Student: The claim is that when peroxide recesses molybdenum word lines from a slit, the etch rate at the bottom is the rate at the top divided by cosh P, with P² = 2fkH²/(Dw). That is very little information for a stack with many layers. What do the symbols stand for?

Lecturer: The slit is a trench of width w between two facing sidewalls and of depth H. Its length L along the trench is large, and nothing varies along it. Depth z runs from 0 at the mouth to H at the bottom. Each sidewall is a stack of metal and insulator layers, and f is the fraction of sidewall area that is metal. The etchant has concentration c and diffusivity D. A metal surface takes up etchant at the rate kc per unit area and time, so k is a velocity. Insulator and slit bottom take up nothing.

Student: And the etch rate? You have defined an uptake of peroxide, not a loss of metal.

Lecturer: Let the reaction use ν etchant molecules per metal atom, and let the metal hold n atoms per unit volume. The metal face then moves sideways at v = kc/(νn). Since k, ν and n are the same at every level, v(H)/v(0) = c(H)/c(0). We need the concentration ratio, and ν and n drop out.

Student: What else goes in before the derivation starts?

Lecturer: Six premises. Transport in the slit is by diffusion, without flow. The concentration is steady. It is uniform across the width and over one metal-insulator pair, so c depends on z alone. The quantities f, k, D and w do not vary with depth. Reaction products do not change k or D. And the lateral recess is small, so the metal faces can be treated as lying in the sidewall planes. I will test some of these with numbers at the end.

FIRST ROUTE: A BALANCE ON A THIN SLICE

Lecturer: Take the slice between z and z + dz. Its cross-section for diffusion down the slit is wL. The downward flux per unit area is −D dc/dz, so the slice gains etchant by diffusion at the rate

D w L (d²c/dz²) dz.

The slice touches two sidewalls, each with area L dz, of which the part f is metal. It loses etchant at the rate

2 f k c L dz.

In the steady state gain equals loss:

D w d²c/dz² = 2 f k c.

Student: I object to the 2. You already have an area fraction f. Doesn't that count all the metal?

Lecturer: It counts the metal as a share of one sidewall's area. A slice has two sidewalls, so its metal area is 2fL dz. If f were defined as metal area divided by the area L dz of a single wall, but summed over both walls, the 2 would be inside f. With the convention stated here it stands outside.

Student: Fine. Now solve it.

Lecturer: Measure depth as x = z/H and concentration as g = c/c(0). Multiplying the balance by H²/(Dw) gives

d²g/dx² = P² g, with P² = 2fkH²/(Dw).

The general solution can be written about the bottom:

g = A cosh[P(1 − x)] + B sinh[P(1 − x)].

No etchant passes through the inert bottom, so dg/dx = 0 at x = 1. The slope there is −PB, hence B = 0. At the mouth g = 1, hence A = 1/cosh P. The profile is

c(z)/c(0) = cosh[P(1 − z/H)] / cosh P,

and at z = H the numerator is cosh 0 = 1. Therefore

v(H)/v(0) = 1/cosh P.

Student: You set g = 1 at the mouth. Suppose the liquid above the wafer is itself depleted, and the mouth sits below the bath concentration. Then your boundary value is wrong.

Lecturer: The boundary value is c(0), the concentration at the mouth, whatever it is. The balance is linear, so lowering c(0) lowers every c(z) by the same factor. The rates fall and their ratio stays.

Student: Can you show that the profile loses no etchant on the way?

Lecturer: Compare what enters with what the walls consume. In units of DwLc(0)/H, the inflow at the mouth is −dg/dx at x = 0, which is P tanh P. The consumption in the same units is the integral of P²g from x = 0 to 1. The integral of cosh[P(1 − x)] is (sinh P)/P, so the consumption is P² (sinh P)/(P cosh P) = P tanh P. The two agree.

SECOND ROUTE: THE AGES OF MOLECULES

Student: I could still suspect the whole approach. Can you get the same answer without solving that steady balance?

Lecturer: Yes, by following molecules instead of slices. First find how fast one molecule is consumed. A slice of height dz contains c w L dz molecules and loses 2fkcL dz of them per unit time. The chance per unit time that a given molecule is consumed is the quotient

κ = 2fk/w.

It is the same at every depth. A molecule that has spent a time t in the slit has therefore escaped consumption with probability exp(−κt), whatever path it took.

Student: But molecules at the bottom have been there for all sorts of times.

Lecturer: So we need the distribution of their ages, where age means the time since the molecule last left the mouth plane. To get it, switch the uptake off. Start with an empty slit, hold the mouth at c(0) from time zero, and call the filling concentration u(z,t). In a slit that has been full for a long time, still without uptake, the molecules at z with age below t are those that came in during the last interval t. That is what an initially empty slit would hold after a time t. Their concentration is u(z,t), so those with ages between t and t + dt contribute (∂u/∂t) dt.

Now switch the uptake on. Each age group is thinned by its survival probability:

c(z) = ∫ exp(−κt) (∂u/∂t) dt, with t from 0 to ∞.

Student: You are assuming that the uptake leaves the wandering of the survivors unchanged.

Lecturer: Yes. Molecules move independently, and the chance of being consumed does not depend on the path, so survival does not favour one path over another of the same duration.

Student: Then you need u, and the slit has a closed end.

Lecturer: Use images. The function erfc[a/(2√(Dt))], with a a distance from the source plane, satisfies the diffusion equation. Its time derivative and D times its second derivative in a are both

a exp[−a²/(4Dt)] / [2√(πD) t^(3/2)].

For the slit, take

u(z,t)/c(0) = Σ (−1)^m { erfc[(2mH + z)/(2√(Dt))] + erfc[(2(m+1)H − z)/(2√(Dt))] },

with m = 0, 1, 2 and so on.

Student: That is a guess. Why should it be the filling curve?

Lecturer: Because it meets every condition of the problem. Each term satisfies the diffusion equation. At t → 0 every argument goes to infinity for 0 < z ≤ H, so the slit starts empty. Replacing z by 2H − z swaps the two terms in each bracket, so u is symmetric about z = H and its slope there is zero. At z = 0 the sum telescopes: the second term of each bracket cancels the first term of the next, and erfc(0) = 1 remains. The diffusion problem with these conditions has one bounded solution, so this is it.

Student: Now the survival factor.

Lecturer: Each term needs one integral:

S(a) = ∫ exp(−κt) a exp[−a²/(4Dt)] / [2√(πD) t^(3/2)] dt.

Substitute s = a/(2√(Dt)). The density times dt becomes (2/√π) exp(−s²) ds after the limits are put in rising order, and κt becomes b²/s² with b = (a/2)√(κ/D). So

S(a) = (2/√π) J, where J = ∫ exp(−s² − b²/s²) ds from 0 to ∞.

To find J, replace s by b/s. The exponent is unchanged and ds turns into (b/s²) ds, so J is also the integral of (b/s²) exp(−s² − b²/s²). Add the two forms and complete the square:

2J = exp(−2b) ∫ (1 + b/s²) exp[−(s − b/s)²] ds.

With q = s − b/s, dq = (1 + b/s²) ds, and q runs from −∞ to ∞. The integral is √π. Hence J = (√π/2) exp(−2b), and

S(a) = exp[−a√(κ/D)].

Student: So each image contributes a plain exponential.

Lecturer: And at the bottom the two terms of each bracket coincide, with a = (2m + 1)H. Since H√(κ/D) = √(2fkH²/(Dw)) = P,

c(H)/c(0) = 2 Σ (−1)^m exp[−(2m + 1)P].

For P > 0 the sum of the absolute values converges, which permits integrating term by term. This is a geometric series with first term 2exp(−P) and quotient −exp(−2P):

c(H)/c(0) = 2exp(−P) / [1 + exp(−2P)] = 2 / [exp(P) + exp(−P)] = 1/cosh P.

Student: And away from the bottom?

Lecturer: The same sum gives {exp(−Px) + exp[−P(2 − x)]} / [1 + exp(−2P)] with x = z/H. Multiplying top and bottom by exp(P) turns it into cosh[P(1 − x)]/cosh P, the profile of the first route.

A MODEL SLIT IN NUMBERS

Student: Give me a case. I want to know what P does to a recess in nanometres.

Lecturer: Take a model slit with H = 6000 nm, w = 150 nm and f = 0.5. Assume D = 10⁻⁹ m²/s for the etchant and k = 10⁻⁶ m/s for its uptake. These two are assumed parameters, so the results belong to the model and are not measured properties of molybdenum in peroxide. Then P = 0.490 and the bottom-to-top ratio is 0.891. If the etch stops at a top recess of 10 nm, the bottom recess is 8.91 nm, a difference of 1.09 nm.

Student: If I stack twice as many layers, I expect twice the fractional shortfall.

Lecturer: Keep the layer thicknesses, w, f, k and D. Then H doubles and so does P. The ratio becomes 0.658, so the shortfall grows from 0.109 to 0.342, which is more than double. The reason shows at small P, where 1 − 1/cosh P tends to P²/2 = fkH²/(Dw). Depth enters as a square: a deeper slit has more metal to feed and a longer path to feed it through.

Student: Then turn it round. How deep may the slit be if I allow a fractional shortfall of 0.05?

Lecturer: Call the allowed shortfall δ. Setting 1/cosh P = 1 − δ gives

H = √(Dw/(2fk)) arcosh[1/(1 − δ)],

which is 3960 nm here. The model slit is deeper than that. At fixed H, f and w, the remaining lever is k/D: a smaller k at the same D makes the recess more even and, at the same mouth concentration and for the same top recess, lengthens the etch.

How does the bottom-to-top ratio fall as the slit gets deeper? The plot shows 1/cosh P and its small-P form 1 − P²/2 against H, with w = 150 nm, f = 0.5, D = 10⁻⁹ m²/s and k = 10⁻⁶ m/s held fixed. The two curves nearly coincide up to the depth allowed for δ = 0.05, and in deeper slits the small-P form increasingly overstates the shortfall.

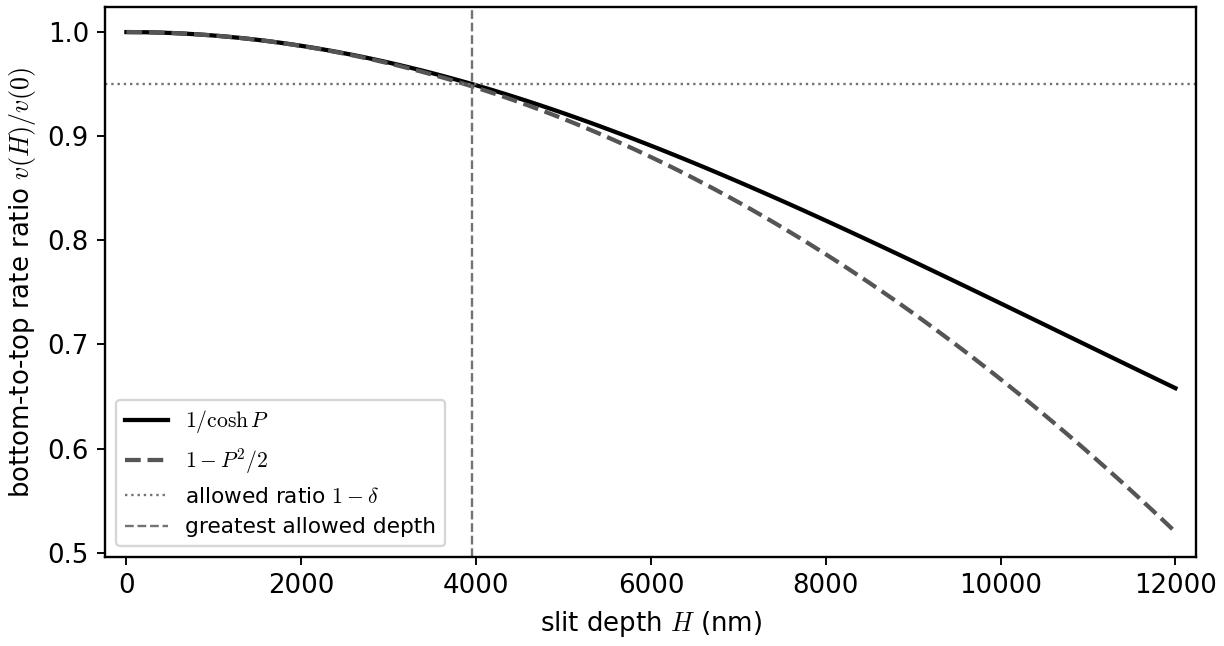

WHAT EACH ROUTE ASSUMES

Student: Both routes gave the same formula. Perhaps they share the same mistake.

Lecturer: They share premises, and those should be listed. Both take first-order uptake, an inert bottom, diffusion without flow, a steady concentration, constant f, k, D and w, and a concentration uniform across the width. Both also take the recess as small.

The first route applies conservation of etchant in a slice directly to the steady state with uptake. It does not need to follow individual molecules. If uptake were not proportional to c, the slice balance could still be written with the new uptake law, although its solution would no longer be this cosh.

The second route also takes the molecules as independent, so that uptake leaves the wandering of the survivors unchanged. The shared premises make the consumption chance the same at every depth, which gives the factor exp(−κt). If f varied with depth, survival would depend on where a molecule had spent its time, and age alone would not fix it. The images also need constant D and w. In return, this route uses the filling of a slit without uptake and never solves the steady balance with uptake.

Student: The uniform width still bothers me. The metal removes etchant at the wall, so c must be lower there than in the middle.

Lecturer: Let us keep the variation across the width. Let y be the distance from the midplane, and spread the metal evenly over the wall, so that −D ∂c/∂y = fkc at y = w/2. The function

c = C cos(μy) cosh[μ(H − z)]

satisfies the steady diffusion equation, since the second derivatives in y and z cancel. It has no flux through the bottom, and the wall condition requires μ tan(μw/2) = fk/D. For a mouth concentration of the shape cos(μy), the bottom-to-top ratio along the wall is 1/cosh(μH). When μw/2 is small, the tangent equals its argument to leading order, and μ² = 2fk/(Dw). That returns μH = P, with the factor 2 coming from the half-width.

Student: And in your model slit?

Lecturer: Solving the tangent condition with the smallest positive root gives a μH that differs from P by a fraction 6 × 10⁻⁶. This tests the variation across the width. It does not test the spreading of the metal over the wall, which remains a premise.

Student: What about the steady state? The slit has to fill first.

Lecturer: A departure from the steady profile vanishes at the mouth and has zero slope at the bottom. It is a sum of terms sin[(j + 1/2)πz/H], with j = 0, 1, 2 and so on, which decay at the rates D(j + 1/2)²π²/H² + κ. The slowest term therefore has a decay time below 4H²/(π²D), which is 0.0146 s here. For an etch lasting 10 s, that is less than a hundredth of the duration. With the steady rate applied over the whole etch, recess depth is rate times time, and the rate ratio is also the recess ratio.

Student: You also keep saying "small recess". Small compared with what?

Lecturer: There are two comparisons. First, etchant must cross the new cavity to reach the metal. Let the cavity have lateral depth r and inert floor and ceiling, and let c′ be the concentration at the metal face. In the steady state D(c − c′)/r = kc′, so the uptake is kc/(1 + kr/D). This effect is small when kr/D is much less than 1. At the top recess of the model, kr/D = 1.0 × 10⁻⁵.

Second, the cavities give the etchant extra room to diffuse downward. Let them be r deep at every level on both walls. The slit then conducts at least as well as a plain channel of width w, and at most as well as a plain channel of width w + 2r, because opening more space cannot lower a diffusive conductance. With the uptake per sidewall kept at fkc, the ratio lies between 1/cosh P and 1/cosh[P√(w/(w + 2r))].

Student: Put in your 10 nm.

Lecturer: The bounds are 0.891 and 0.903. So in this model widening can raise the ratio by at most 0.012, and the formula for the unwidened slit gives the lower bound. As 2r/w and kr/D both go to zero, the bounds close on

v(H)/v(0) = 1/cosh P, P² = 2fkH²/(Dw).